## Appendix: H₂ order of tungsten nucleation from WF₆–H₂

### Problem

Tungsten nuclei form on a substrate by

$$\mathrm{WF_6(g)+3\,H_2(g)\rightarrow W(s)+6\,HF(g)} .$$

The temperature is 600 K. The partial pressures are $p_{\mathrm{WF_6}}=$ 50 Pa, $p_{\mathrm{H_2}}=$ 1000 Pa and $p_{\mathrm{HF}}=$ 100 Pa, and the standard pressure is $p^\circ=$ 10⁵ Pa. The gases are ideal.

The solid is a model with these assumed properties:

- The standard reaction free energy is $\Delta g^\circ=$ −1.2 eV per W atom.
- A bare cluster of $n$ W atoms at a fixed place on the substrate has the excess free energy $\varphi_n$, relative to $n$ atoms of bulk W and the bare substrate.
- The cluster offers $M_n$ independent sites for H atoms and covers $s_n$ such sites of the substrate. Adsorbed H is in equilibrium with H₂; WF₆ and HF do not adsorb.
- Half coverage is reached at $p_c=$ 100 Pa of H₂ on cluster sites and at $p_s=$ 10⁵ Pa on substrate sites.

| $n$ | $\varphi_n$ (eV), assumed | $M_n$, assumed | $s_n$, assumed |
|---|---|---|---|
| 1 | 4.0 | 2 | 1 |
| 2 | 6.6 | 4 | 2 |
| 3 | 8.7 | 5 | 3 |
| 4 | 10.6 | 6 | 3 |

Beyond $n=4$ the work of formation is assumed to fall with each added atom throughout the pressure range considered. The nucleation rate is assumed to be $J=C\,p_{\mathrm{WF_6}}\exp(-\Delta G^*/kT)$, with $C$ independent of the pressures.

Find the critical size $n^*$, the H₂ order $(\partial\ln J/\partial\ln p_{\mathrm{H_2}})$ at fixed $T$ and other pressures, and the factor by which $J$ rises when $p_{\mathrm{H_2}}$ is doubled.

### Solution

**The nucleation theorem.** Let one solid unit consume $\nu_i$ molecules of gas $i$, with $\nu_i<0$ for products. Here $\nu_{\mathrm{WF_6}}=1$, $\nu_{\mathrm{H_2}}=3$ and $\nu_{\mathrm{HF}}=-6$. Let $\Omega_n$ be the free energy of substrate, cluster and adsorbates, minus $\sum_i\mu_iN_i$ for the $N_i$ adsorbed molecules. Taking the $n$ solid units from the gas gives the work of formation

$$\Delta G_n=\Omega_n-\Omega_0-n\sum_i\nu_i\mu_i .$$

Since $(\partial\Omega_n/\partial\mu_i)_T=-\langle N_i\rangle_n$,

$$\left(\frac{\partial\Delta G_n}{\partial\mu_i}\right)_T=-(n\nu_i+a_{i,n}),\qquad a_{i,n}=\langle N_i\rangle_n-\langle N_i\rangle_0 .$$

The critical nucleus is the size with the largest $\Delta G_n$. While that size stays the same, $\Delta G^*=\Delta G_{n^*}$. With $d\mu_i=kT\,d\ln p_i$,

$$\frac{\partial(\Delta G^*/kT)}{\partial\ln p_i}=-(n^*\nu_i+a_i^*).$$

**Work of formation in the model.** The driving force per W atom is

$$\Delta\mu=-\Delta g^\circ+kT\ln\frac{(p_{\mathrm{WF_6}}/p^\circ)(p_{\mathrm{H_2}}/p^\circ)^3}{(p_{\mathrm{HF}}/p^\circ)^6}.$$

With $kT=$ 0.05170 eV, this is 2.236 eV.

An adsorbed H atom has the chemical potential $\mu_{\mathrm{H_2}}/2$, so a site contributes the factor $1+y$ to the grand partition function, where $y_c=\sqrt{p_{\mathrm{H_2}}/p_c}=$ 3.16 on the cluster and $y_s=\sqrt{p_{\mathrm{H_2}}/p_s}=$ 0.100 on the substrate. Hence

$$\Delta G_n=\varphi_n-n\Delta\mu-M_nkT\ln(1+y_c)+s_nkT\ln(1+y_s).$$

| $n$ | $\Delta G_n$ (eV) at $p_{\mathrm{H_2}}$ | $\Delta G_n$ (eV) at $2p_{\mathrm{H_2}}$ |
|---|---|---|
| 1 | 1.622 | 1.488 |
| 2 | 1.844 | 1.576 |
| 3 | 1.639 | 1.252 |
| 4 | 1.230 | 0.721 |

The maximum lies at $n^*=2$ at both pressures. It also does so between them: as $p_{\mathrm{H_2}}$ rises, the theorem makes $\Delta G_2-\Delta G_1$ fall and $\Delta G_2-\Delta G_3$ and $\Delta G_2-\Delta G_4$ rise, so none of these differences changes sign.

The curve for $n=2$ stays above the other three over the whole doubling of $p_{\mathrm{H_2}}$, so the critical size does not change. The curves show $\Delta G_n$ against $p_{\mathrm{H_2}}$ for the four cluster sizes, with $T=$ 600 K, $p_{\mathrm{WF_6}}=$ 50 Pa and $p_{\mathrm{HF}}=$ 100 Pa held fixed.

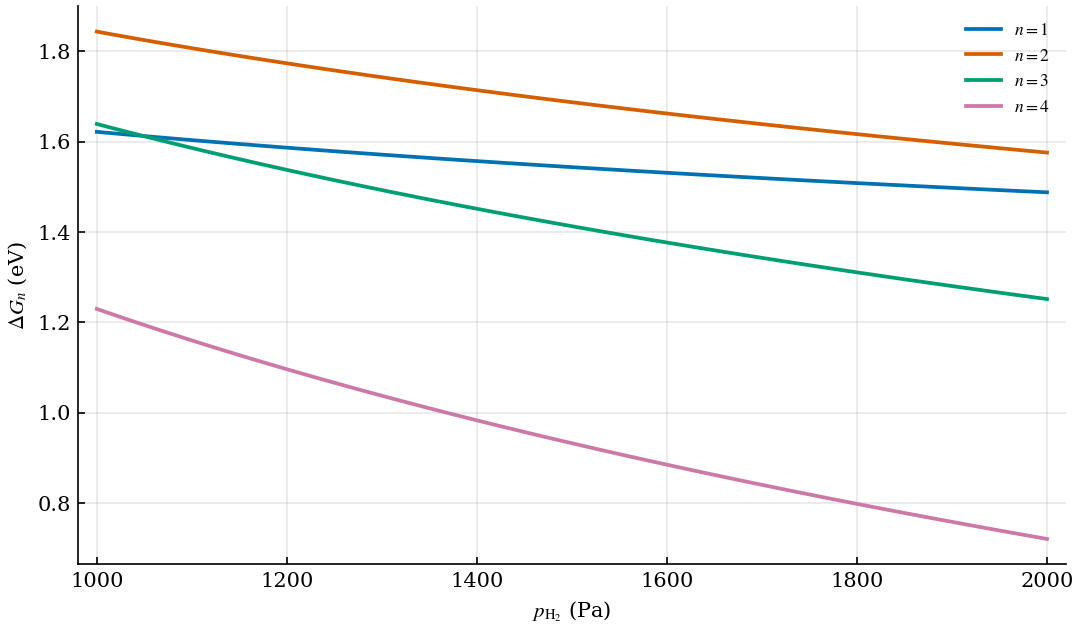

**Excess adsorption.** The coverages are $\theta_c=y_c/(1+y_c)=$ 0.760 and $\theta_s=y_s/(1+y_s)=$ 0.0909. Two H atoms count as one H₂ molecule, so

$$a_{\mathrm{H_2}}^*=\tfrac12\,(M_2\theta_c-s_2\theta_s),$$

which is 1.43 molecules of H₂.

**H₂ order.** The prefactor of $J$ does not contain $p_{\mathrm{H_2}}$. Therefore

$$\frac{\partial\ln J}{\partial\ln p_{\mathrm{H_2}}}=3n^*+a_{\mathrm{H_2}}^*=6+a_{\mathrm{H_2}}^* ,$$

which is **7.43**. Dividing this order by 3 would give 2.48 W atoms, more than the true $n^*=2$, because the nucleus carries excess hydrogen.

The WF₆ order is $n^*+1=3$, where the 1 comes from the prefactor. Under the model's premises, the WF₆ order thus gives $n^*$, and the H₂ order then gives $a_{\mathrm{H_2}}^*$.

**Doubling the H₂ pressure.** Since $n^*$ stays at 2, the difference of the two values of $\Delta G_2/kT$ gives

$$\frac{J(2p_{\mathrm{H_2}})}{J(p_{\mathrm{H_2}})}=2^{6}\left(\frac{1+\sqrt2\,y_c}{1+y_c}\right)^{M_2}\left(\frac{1+y_s}{1+\sqrt2\,y_s}\right)^{s_2}.$$

The rate rises by a factor of **178**. Stoichiometry alone supplies $2^6=64$; the remaining factor, 2.77, comes from the excess adsorption of hydrogen.